# The fixed screening charge in the Allred–Rochow electronegativity, Li to F

## The scale and my conventions

The Allred–Rochow electronegativity is a linear function of the electrostatic force on an electron placed at the covalent radius $r$ of an atom. I count an inward force as positive and write $k=q_e^2/4\pi\varepsilon_0$ = 14.4 eV Å, with $q_e$ the elementary charge. For an effective nuclear charge $Z_S$ the force and the electronegativity are

$$\mathcal F_S=\frac{kZ_S}{r^2},\qquad \chi_S=A\,Z_S\left(\frac{1\,\text{Å}}{r}\right)^2+B. \tag{1}$$

I take $A$ = 0.359 and $B$ = 0.744 as given constants that define the scale. One unit of $\chi$ then corresponds to a force of 40.1 eV/Å.

My atoms are neutral, with nuclear charge $Z$, two 1s electrons and $v=Z-2$ electrons in the second shell, so $v$ runs from 1 for lithium to 7 for fluorine. I treat the probe as an additional electron, which means that all $Z$ electrons of the atom screen it. I adopt Slater's rules as a convention. An electron of the second shell is screened by $\sigma_1$ = 0.85 for each 1s electron and by $\sigma_2$ = 0.35 for each other electron of its own shell. A 1s electron is screened by $\sigma_0$ = 0.30 by its partner. The probe therefore sees

$$Z_S=Z-2\sigma_1-v\sigma_2=2(1-\sigma_1)+v(1-\sigma_2). \tag{2}$$

The assumption I examine is that this number, which contains no distance, is the charge that pulls on the probe at the distance $r$.

## Where the assumption enters

I keep three other premises throughout: the electron density $n(r)$ is spherical, the probe does not distort it, and the force is the classical electrostatic one. Gauss's law then gives

$$\mathcal F_G=\frac{kZ_G(r)}{r^2},\qquad Z_G(r)=Z-\int_0^r4\pi s^2n(s)\,ds. \tag{3}$$

The step from (3) to (1) is the replacement of the function $Z_G(r)$ by the constant $Z_S$, and this is where the assumption enters. Since

$$\frac{dZ_G}{dr}=-4\pi r^2n(r),$$

the enclosed charge is constant over an interval when that interval contains no electrons, and it decreases otherwise. For a neutral atom whose density is positive everywhere, $Z_G$ falls strictly from $Z$ at the nucleus to zero at infinity. Because $0<Z_S<Z$, there is a single radius $r_0$ at which $Z_G=Z_S$. Equation (1) underestimates the force inside $r_0$ and overestimates it outside, and nothing in (2) ties $r_0$ to the covalent radius.

## Dropping the assumption

To evaluate (3) I need a density. My model is built from nodeless Slater functions, spherically averaged, with one common exponent for 2s and 2p. The screening constants now set the sizes of the orbitals, while Gauss's law decides how much of each orbital screens the probe. One of the atom's own second-shell electrons has $v-1$ companions, so its orbital charge is

$$Z^*=Z-2\sigma_1-(v-1)\sigma_2.$$

The exponents are $\zeta_1=Z-\sigma_0$ and $\zeta_2=Z^*/2$. With $a_0$ the Bohr radius, an electron in shell $m$ has a radial function proportional to $r^{m-1}\exp(-\zeta_m r/a_0)$. In the variable $u=2\zeta_m r/a_0$ its normalised radial distribution is $u^{2m}e^{-u}/(2m)!$. Repeated integration by parts gives the fraction that lies outside $u$:

$$Q_{2m+1}(u)=\int_u^\infty\frac{t^{2m}e^{-t}}{(2m)!}\,dt=e^{-u}\sum_{j=0}^{2m}\frac{u^j}{j!}.$$

I write $y=2\zeta_1r/a_0$ for the core and $x=Z^*r/a_0$ for the second shell. The two fractions I need are

$$Q_3(y)=e^{-y}\left(1+y+\frac{y^2}{2}\right),\qquad Q_5(x)=e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^3}{6}+\frac{x^4}{24}\right).$$

In a neutral atom the net charge inside a sphere equals the number of electrons outside it, so

$$Z_G=2Q_3(y)+vQ_5(x). \tag{4}$$

Comparing (4) with (2) makes the assumption concrete. It sets the outside fraction of a core electron to $1-\sigma_1$ and that of a second-shell electron to $1-\sigma_2$, for every atom and every radius. The correction $\delta Z=Z_G-Z_S$ is

$$\delta Z=2\left[Q_3(y)-(1-\sigma_1)\right]+v\left[Q_5(x)-(1-\sigma_2)\right], \tag{5}$$

and at fixed $A$ and $B$ the electronegativity changes by

$$\delta\chi=A\,\delta Z\left(\frac{1\,\text{Å}}{r}\right)^2. \tag{6}$$

The relative change of the force is $\delta Z/Z_S$.

## The first correction

The second-shell distribution $x^4e^{-x}/24$ peaks at $x=4$, that is, at the radius

$$r_p=\frac{4a_0}{Z^*}.$$

I expand about this point, because the curvature of $Q_5$ vanishes there and a linear term leaves a cubic remainder. I define the displacement of the probe from the peak as $\epsilon=r/r_p-1$, so that $x=4(1+\epsilon)$. Integrating $Q_5'(x)=-x^4e^{-x}/24$ from the peak gives

$$Q_5(x)=1-P-\kappa\int_0^\epsilon w(t)\,dt,\qquad w(t)=(1+t)^4e^{-4t}, \tag{7}$$

with

$$P=1-\frac{103}{3}e^{-4},\qquad \kappa=\frac{128}{3}e^{-4}.$$

Here $P$ = 0.371 is the fraction of a second-shell electron inside the peak, and $\kappa$ = 0.781 is the rate at which that fraction grows with $\epsilon$. Since $w=1-2t^2+O(t^3)$, the integral in (7) is $\epsilon-\tfrac23\epsilon^3+O(\epsilon^4)$. Keeping its linear term and moving the core tail $2Q_3$ into the remainder, I obtain the first correction

$$\boxed{\;\delta Z^{(1)}=-2(1-\sigma_1)-v(P-\sigma_2)-v\kappa\epsilon\;} \tag{8}$$

The first term arises because a core lying inside the probe screens with its full charge, and it equals -0.30 for every atom. The second compares the enclosed fraction at the peak with Slater's constant, and it contributes -0.021 per second-shell electron. The third counts the charge that the probe leaves behind, or uncovers, when it moves away from the peak. For a probe at the peak the third term vanishes, and (8) runs from -0.32 for lithium to -0.45 for fluorine.

Subtracting (8) from (5) gives the remainder:

$$\delta Z-\delta Z^{(1)}=2Q_3(y)+v\kappa\int_0^\epsilon\left[1-w(t)\right]dt. \tag{9}$$

The inequality $\ln(1+t)\le t$ implies $w\le1$, so the integral has the sign of $\epsilon$. For $t\ge0$ the inequality $\ln(1+t)\ge t-t^2/2$ implies $w\ge e^{-2t^2}\ge1-2t^2$. For a probe outside the peak I therefore have

$$0\le\delta Z-\delta Z^{(1)}\le2Q_3(y)+\tfrac23v\kappa\epsilon^3. \tag{10}$$

Outside the peak the first correction thus overstates the loss of attraction, by no more than the right side of (10).

## Size of the correction from Li to F

For the covalent radii I use assumed round values, listed in the column $r$ below, so all the numbers that follow belong to the model atoms. I give nitrogen, oxygen and fluorine the same assumed radius of 0.70 Å, so that the comparison among these three isolates the effect of the nuclear charge.

| Atom | $v$ | $r$ (Å), assumed | $r_p$ (Å) | $\epsilon$ | $Z_S$ | $Z_G$ | $\delta Z^{(1)}$ | $\delta Z$ |
|---|---|---|---|---|---|---|---|---|
| Li | 1 | 1.25 | 1.628 | -0.232 | 0.95 | 0.804 | -0.140 | -0.146 |
| Be | 2 | 0.90 | 1.085 | -0.171 | 1.60 | 1.520 | -0.075 | -0.080 |
| B | 3 | 0.80 | 0.814 | -0.017 | 2.25 | 1.927 | -0.323 | -0.323 |
| C | 4 | 0.75 | 0.651 | 0.152 | 2.90 | 2.048 | -0.858 | -0.852 |
| N | 5 | 0.70 | 0.543 | 0.290 | 3.55 | 2.065 | -1.538 | -1.485 |
| O | 6 | 0.70 | 0.465 | 0.505 | 4.20 | 1.695 | -2.793 | -2.505 |
| F | 7 | 0.70 | 0.407 | 0.720 | 4.85 | 1.290 | -4.385 | -3.560 |

The correction is negative for all seven atoms, so each assumed radius lies outside its $r_0$. Solving $Z_G=Z_S$ gives $r_0$ = 0.86 Å for lithium and 0.37 Å for fluorine.

From lithium to fluorine the peak radius shrinks by a factor of 4.0, while the assumed radius shrinks by a factor of 1.8. The displacement $\epsilon$ accordingly goes from negative to positive, changing sign between boron and carbon. For lithium and beryllium the third term of (8) is positive and cancels part of the first two. For fluorine it is -3.94 and outweighs the other two together.

The largest core tail $2Q_3$ among the seven atoms is 6.3 × 10⁻⁴. From lithium to nitrogen, (8) agrees with the full correction (5) to within a tenth. For oxygen it overstates the magnitude by 12%, and for fluorine by 23%. The remainder for fluorine is 0.83, within the bound of 1.36 set by (10).

Equations (1), (3) and (6) convert these charges into forces and electronegativities. In the next table $\delta\chi^{(1)}$ is (6) evaluated with $\delta Z^{(1)}$.

| Atom | $\mathcal F_S$ (eV/Å) | $\mathcal F_G$ (eV/Å) | $\delta Z/Z_S$ (%) | $\chi_S$ | $\delta\chi^{(1)}$ | $\delta\chi$ |
|---|---|---|---|---|---|---|
| Li | 8.8 | 7.4 | -15.4 | 0.96 | -0.032 | -0.034 |
| Be | 28.4 | 27.0 | -5.0 | 1.45 | -0.033 | -0.036 |
| B | 50.6 | 43.4 | -14.3 | 2.01 | -0.181 | -0.181 |
| C | 74.2 | 52.4 | -29.4 | 2.59 | -0.548 | -0.544 |
| N | 104.3 | 60.7 | -41.8 | 3.34 | -1.13 | -1.09 |
| O | 123.4 | 49.8 | -59.6 | 3.82 | -2.05 | -1.84 |
| F | 142.5 | 37.9 | -73.4 | 4.30 | -3.21 | -2.61 |

For lithium and beryllium the shift is less than a tenth of a unit of $\chi$. For oxygen and fluorine the correction removes more than half of the force.

## Whether a new calibration absorbs it

If $\mathcal F_G$ were a linear function of $\mathcal F_S$, new values of $A$ and $B$ would restore every $\chi_S$. In the table, however, $\mathcal F_S$ rises along the whole row, whereas $\mathcal F_G$ rises up to nitrogen and then falls. No linear function of $\mathcal F_G$ can therefore reproduce the order of the $\chi_S$.

To find the origin of the fall I hold $r$ fixed and treat $v$ as continuous. Then $dZ^*/dv=1-\sigma_2$ and $d\ln x/dv=(1-\sigma_2)/Z^*$, which gives

$$\frac{d\ln(vQ_5)}{dv}=\frac1v-\frac{1-\sigma_2}{Z^*}\,h(x),\qquad h(x)=\frac{x^5e^{-x}}{24\,Q_5(x)}.$$

The positive term comes from adding a proton together with an electron that lies partly outside the probe. The negative term comes from the contraction of the whole shell, which draws charge inside the probe. Contraction wins when

$$h(x)>\frac{Z^*}{(1-\sigma_2)v}=1+\frac{2-2\sigma_1+\sigma_2}{(1-\sigma_2)v}. \tag{11}$$

The function $h$ increases with $x$, because $1/h$ is a sum of negative powers of $x$ with positive coefficients. At fixed $r$, $x$ increases with $v$ while the right side of (11) decreases, so the inequality, once met, holds for all larger $v$. The core tail also decreases with $Z$ at fixed $r$. For nitrogen, (11) is met when $r$ exceeds 0.534 Å. At any common radius above this value, $\mathcal F_G$ falls from nitrogen through oxygen to fluorine. By (2), $\mathcal F_S$ rises through the same three atoms at every common radius.

The plot below shows both forces against $v$ at a common radius of 0.70 Å, together with the force obtained from $Z_S+\delta Z^{(1)}$. While $\mathcal F_S$ rises linearly, $\mathcal F_G$ stays close to it only up to about boron, passes through a maximum and falls from nitrogen to fluorine. The first correction reproduces this turnover but overstates the fall.

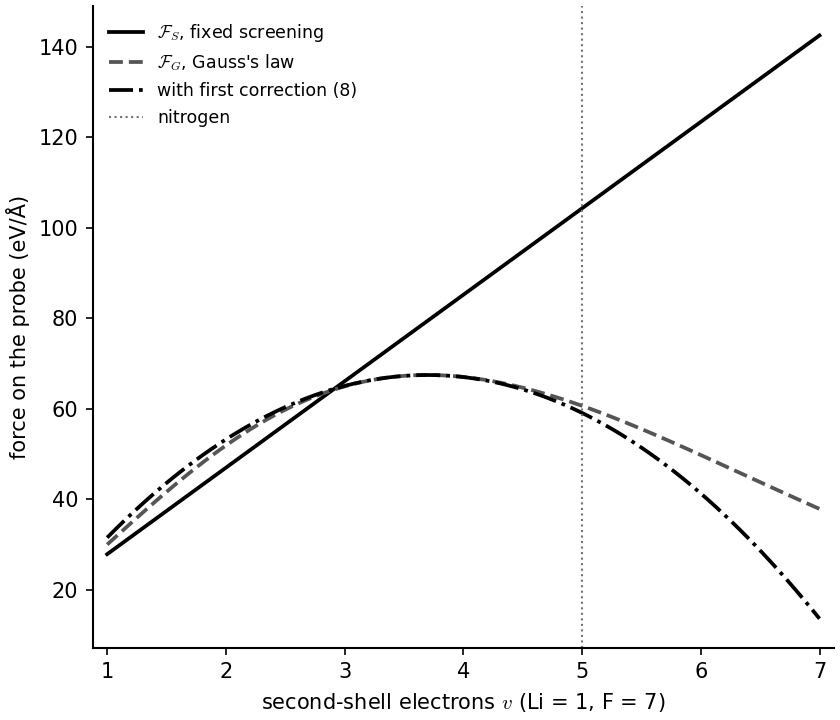

Unequal radii can change this order. Differentiating (1), and (3) with (4), gives

$$\frac{d\ln\mathcal F_S}{d\ln r}=-2,\qquad \frac{d\ln\mathcal F_G}{d\ln r}=-2-\frac{y^3e^{-y}+v\,x^5e^{-x}/24}{Z_G}.$$

For fluorine at the assumed radius the second slope is -5.6, so the corrected force is more than twice as sensitive to the radius as the uncorrected one. With nitrogen held at 0.70 Å, the corrected force on fluorine exceeds that on nitrogen once the fluorine radius is below 0.641 Å, a reduction of 8.5%.

Under my premises (spherical, undistorted Slater densities, a classical point probe and the assumed radii), the rise of $\chi_S$ from nitrogen to fluorine thus rests on holding the screening fixed. Letting the enclosed charge depend on distance shifts the electronegativity by -0.03 for lithium, -0.54 for carbon and -2.61 for fluorine.